# Overlap and hopping of an s chain from its COOP and COHP

**Student:** I have four calculations on a model wire one atom wide, with one s orbital and $n$ electrons per site. The values are made for this exercise and rounded to the last digit shown. Each run has its own unknown energy zero; otherwise the Hamiltonian is the same.

| Run | $n$ | ICOOP per bond, $O$ | ICOHP per bond, $C$ (eV) | Band energy per site, $B$ (eV) |
|---|---|---|---|---|
| 1 | 0.5 | 0.132 | −2.05 | −4.99 |
| 2 | 1 | 0.195 | −1.66 | −2.46 |
| 3 | 1.5 | 0.102 | −1.17 | −6.76 |
| 4 | 2 | −0.182 | 2.46 | −10.63 |

I want the overlap and the Hamiltonian matrix elements. And since run 1 has the most negative ICOHP, isn't its bond the strongest?

**Lecturer:** That comparison needs a common zero, as the definitions will show. Take independent electrons at zero temperature, two per level, in a basis of real normalized orbitals with Hamiltonian matrix $\mathbf H$ and overlap matrix $\mathbf S$. The levels solve $\mathbf H\mathbf u_j=E_j\mathbf S\mathbf u_j$ with $\mathbf u_j^\dagger\mathbf S\mathbf u_j=1$. The energy-resolved density matrix and its integral over the occupied levels are

$$P_{\mu\nu}(E)=2\sum_j \mathrm{Re}\,(u_{\mu j}^*u_{\nu j})\,\delta(E-E_j),\qquad D_{\mu\nu}=\int_{-\infty}^{E_F}P_{\mu\nu}(E)\,dE .$$

For a pair $\mu<\nu$, the crystal orbital overlap population (COOP) is $2S_{\mu\nu}P_{\mu\nu}(E)$ and the crystal orbital Hamilton population (COHP) is $2H_{\mu\nu}P_{\mu\nu}(E)$. This factor 2 counts both orders of the pair. Their integrals up to the Fermi energy $E_F$ are ICOOP and ICOHP.

Now sum $\mathbf u_j^\dagger\mathbf S\mathbf u_j=1$ and $\mathbf u_j^\dagger\mathbf H\mathbf u_j=E_j$ over all $N$ electrons and separate the diagonal terms. This gives the sum rules

$$N=\sum_\mu D_{\mu\mu}S_{\mu\mu}+\sum_{\mu<\nu}\mathrm{ICOOP}_{\mu\nu},\qquad E_{\rm band}=\sum_\mu D_{\mu\mu}H_{\mu\mu}+\sum_{\mu<\nu}\mathrm{ICOHP}_{\mu\nu}. \tag{1}$$

**Student:** Moving the zero changes the on-site energies. Why should a bond term notice?

**Lecturer:** Lower the zero by $c$, so that every energy rises by $c$. The Hamiltonian operator gains a constant whose matrix elements are $cS_{\mu\nu}$, so $\mathbf H\to\mathbf H+c\,\mathbf S$. The same vectors $\mathbf u_j$ solve the new problem with levels $E_j+c$. At fixed $N$, both $D_{\mu\nu}$ and ICOOP are unchanged, while

$$\mathrm{ICOHP}_{\mu\nu}\to\mathrm{ICOHP}_{\mu\nu}+c\,\mathrm{ICOOP}_{\mu\nu}. \tag{2}$$

By (1), the on-site and bond changes add up to $cN$. In run 2, any $c$ above $-C/O$ = 8.5 eV would make your ICOHP positive.

**Student:** Then an origin-independent ICOHP requires an orthogonal basis?

**Lecturer:** By (2), it requires that the pair's ICOOP vanish. An orthogonal basis ensures this for every pair, because COOP is then zero at every energy. An overlapping pair also qualifies if $D_{\mu\nu}=0$, and we shall find such a filling.

## Inverting the data

**Student:** So far I have identities. How do they give parameters?

**Lecturer:** Take an infinite chain with on-site element $\alpha$, nearest-neighbour element $\beta$ and nearest-neighbour overlap $S$, and set all more distant elements to zero. Require $|S|<1/2$, which keeps the overlap matrix positive definite. On a ring of $L\to\infty$ sites, the normalized Bloch coefficients are $u_\mu=e^{i\mu\theta}/\sqrt{L(1+2S\cos\theta)}$, and

$$E(\theta)=\frac{\alpha+2\beta\cos\theta}{1+2S\cos\theta}=\alpha+\frac{2\gamma\cos\theta}{1+2S\cos\theta},\qquad \gamma=\beta-\alpha S .$$

A shift sends $\alpha\to\alpha+c$ and $\beta\to\beta+cS$, so the hopping parameter $\gamma$ is invariant. Take $\gamma<0$. Then $dE/d\theta=-2\gamma\sin\theta/(1+2S\cos\theta)^2$ is positive for $0<\theta<\pi$, and the occupied states have $|\theta|\le\theta_F=\pi n/2$. The on-site and neighbour elements of the density matrix are

$$D_0=\frac2\pi\int_0^{\theta_F}\frac{d\theta}{1+2S\cos\theta}=\frac{2}{\pi\sqrt{1-4S^2}}\arccos\frac{2S+\cos\theta_F}{1+2S\cos\theta_F}, \tag{3}$$

$$D_1=\frac2\pi\int_0^{\theta_F}\frac{\cos\theta\,d\theta}{1+2S\cos\theta}.$$

There is one bond per site, so the definitions and sum rules become

$$O=2SD_1,\qquad C=2\beta D_1,\qquad n=D_0+O,\qquad B=\alpha D_0+C. \tag{4}$$

The $O$ column contains no energy parameter. For the full band of run 4, equations (3) and (4) give

$$O_4=2-\frac{2}{\sqrt{1-4S^2}},\qquad |S|=\frac12\sqrt{1-\frac{4}{(2-O_4)^2}} . \tag{5}$$

**Student:** That loses the sign, and one number fitted to one datum tests nothing.

**Lecturer:** At $n=1$ the occupied states have $\cos\theta\ge0$, so $D_1>0$ and $O$ has the sign of $S$. Run 2 therefore selects $S$ = 0.1999. With this value, $O=n-D_0$ predicts 0.13210, 0.19469 and 0.10151 for runs 1 to 3. Each rounds to your entry.

Next solve (4) for the energies in each run:

$$\alpha=\frac{B-C}{n-O},\qquad \beta=\frac{SC}{O},\qquad \gamma=\frac{SK}{O},\qquad K\equiv C-\alpha O=\frac{nC-OB}{n-O}. \tag{6}$$

Under $C\to C+cO$ and $B\to B+cn$, the shift cancels in $nC-OB$. So $\alpha$ and $\beta$ belong to a run's own zero, whereas $K$ is independent of it and $\gamma$ must agree among all four runs.

## Carrying the errors through

**Student:** Agree how closely? You are dividing rounded differences by small populations.

**Lecturer:** Treat $n$ as free of error, and bound each rounding error by half the last digit: $\Delta O$ = 0.0005, and $\Delta C=\Delta B$ = 0.005 eV. Work to first order in these errors. Differentiating (5) gives $dO_4/dS=-8S/(1-4S^2)^{3/2}$, hence

$$\Delta S=\frac{(1-4S^2)^{3/2}}{8|S|}\,\Delta O ,$$

which is 0.00024. Differentiating (6), with $D_0=n-O$, gives

$$d\alpha=\frac{dB-dC+\alpha\,dO}{D_0},\qquad d\beta=\beta\left(\frac{dS}{S}+\frac{dC}{C}-\frac{dO}{O}\right).$$

The errors of $\alpha$ and $\beta$ share $dC$ and $dO$, so express the remaining errors directly through the data. Inserting $d\alpha$ into $dK=dC-\alpha\,dO-O\,d\alpha$ yields

$$dK=\frac{n\,dC-O\,dB-n\alpha\,dO}{D_0},$$

$$d\gamma=\gamma\,\frac{dS}{S}+\frac SO\left[\frac{n\,dC-O\,dB}{D_0}-\left(\frac{n\alpha}{D_0}+\frac KO\right)dO\right]. \tag{7}$$

For each bound, multiply the absolute value of every coefficient by the corresponding $\Delta$ and add. In run 4, $dS$ and $dO$ are linked, but by the triangle inequality this sum remains an upper bound.

| Run | $\alpha$ (eV) | $\beta$ (eV) | $K$ (eV) | $\gamma$ (eV) |
|---|---|---|---|---|
| 1 | -7.989 ± 0.038 | -3.105 ± 0.023 | -0.995 ± 0.014 | -1.508 ± 0.029 |
| 2 | -0.994 ± 0.013 | -1.702 ± 0.012 | -1.466 ± 0.008 | -1.503 ± 0.014 |
| 3 | -3.999 ± 0.009 | -2.293 ± 0.024 | -0.762 ± 0.008 | -1.494 ± 0.025 |
| 4 | -5.999 ± 0.006 | -2.702 ± 0.016 | 1.368 ± 0.008 | -1.503 ± 0.014 |

The four intervals for $\gamma$ share the range from -1.517 to -1.489 eV, which is negative, as we required.

**Student:** You called $\gamma$ invariant, yet its error (7) contains $\alpha$.

**Lecturer:** Forming $K$ subtracts $\alpha O$, so the rounding error of $O$ is multiplied by an energy that depends on the zero. In run 1 the $dO$ term contributes 0.014 eV to the bound on $\gamma$. With the zero at the on-site level and the same rounding, it would contribute 0.006 eV.

## Comparing the bonds

**Student:** Then what becomes of my ranking?

**Lecturer:** The energy scales of runs 1 and 2 differ by $c=\alpha_2-\alpha_1$ = 7.00 ± 0.05 eV. On the scale of run 2, equation (2) turns the ICOHP of run 1 into -1.13 eV, against −1.66 eV for run 2. The order is reversed.

**Student:** But $K$ is just the ICOHP with the zero placed at $\alpha$. Isn't that another convention?

**Lecturer:** It is, with a reference that moves together with the chain's levels. Equation (4) gives $K=B-n\alpha=2\gamma D_1$: the band energy per site, measured from that of the same electrons in the on-site level. Since

$$\frac{dD_1}{dn}=\frac{\cos\theta_F}{1+2S\cos\theta_F},$$

$K$ is most negative at $n=1$, so by this measure the half-filled chain has the strongest bond. Beyond that filling $D_1$ falls, and for the inferred overlap it crosses zero at $n$ = 1.71. There ICOOP and ICOHP vanish for every energy zero, although the basis is not orthogonal. At higher fillings $O<0$ and $K>0$, so both origin-independent measures make the bond net antibonding.

Compare the ICOHP on each run's own energy scale, $C=2\beta D_1$, with the origin-independent $K=2\gamma D_1$, plotted against filling for $S$ = 0.1999 and the value $\gamma$ = -1.50 eV from run 2. Your four entries lie on four different curves, each most negative at $n=1$, and run 1 looks strongest only because its zero gives the largest $|\beta|$. All the curves change sign together at $n$ = 1.71, where $D_1$ vanishes.

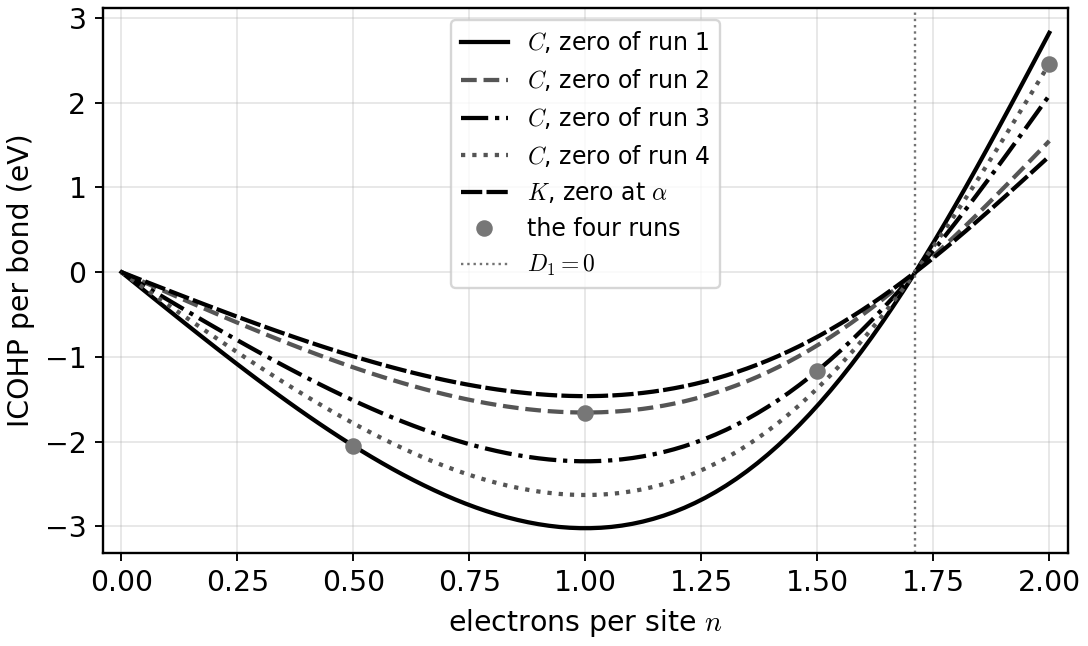

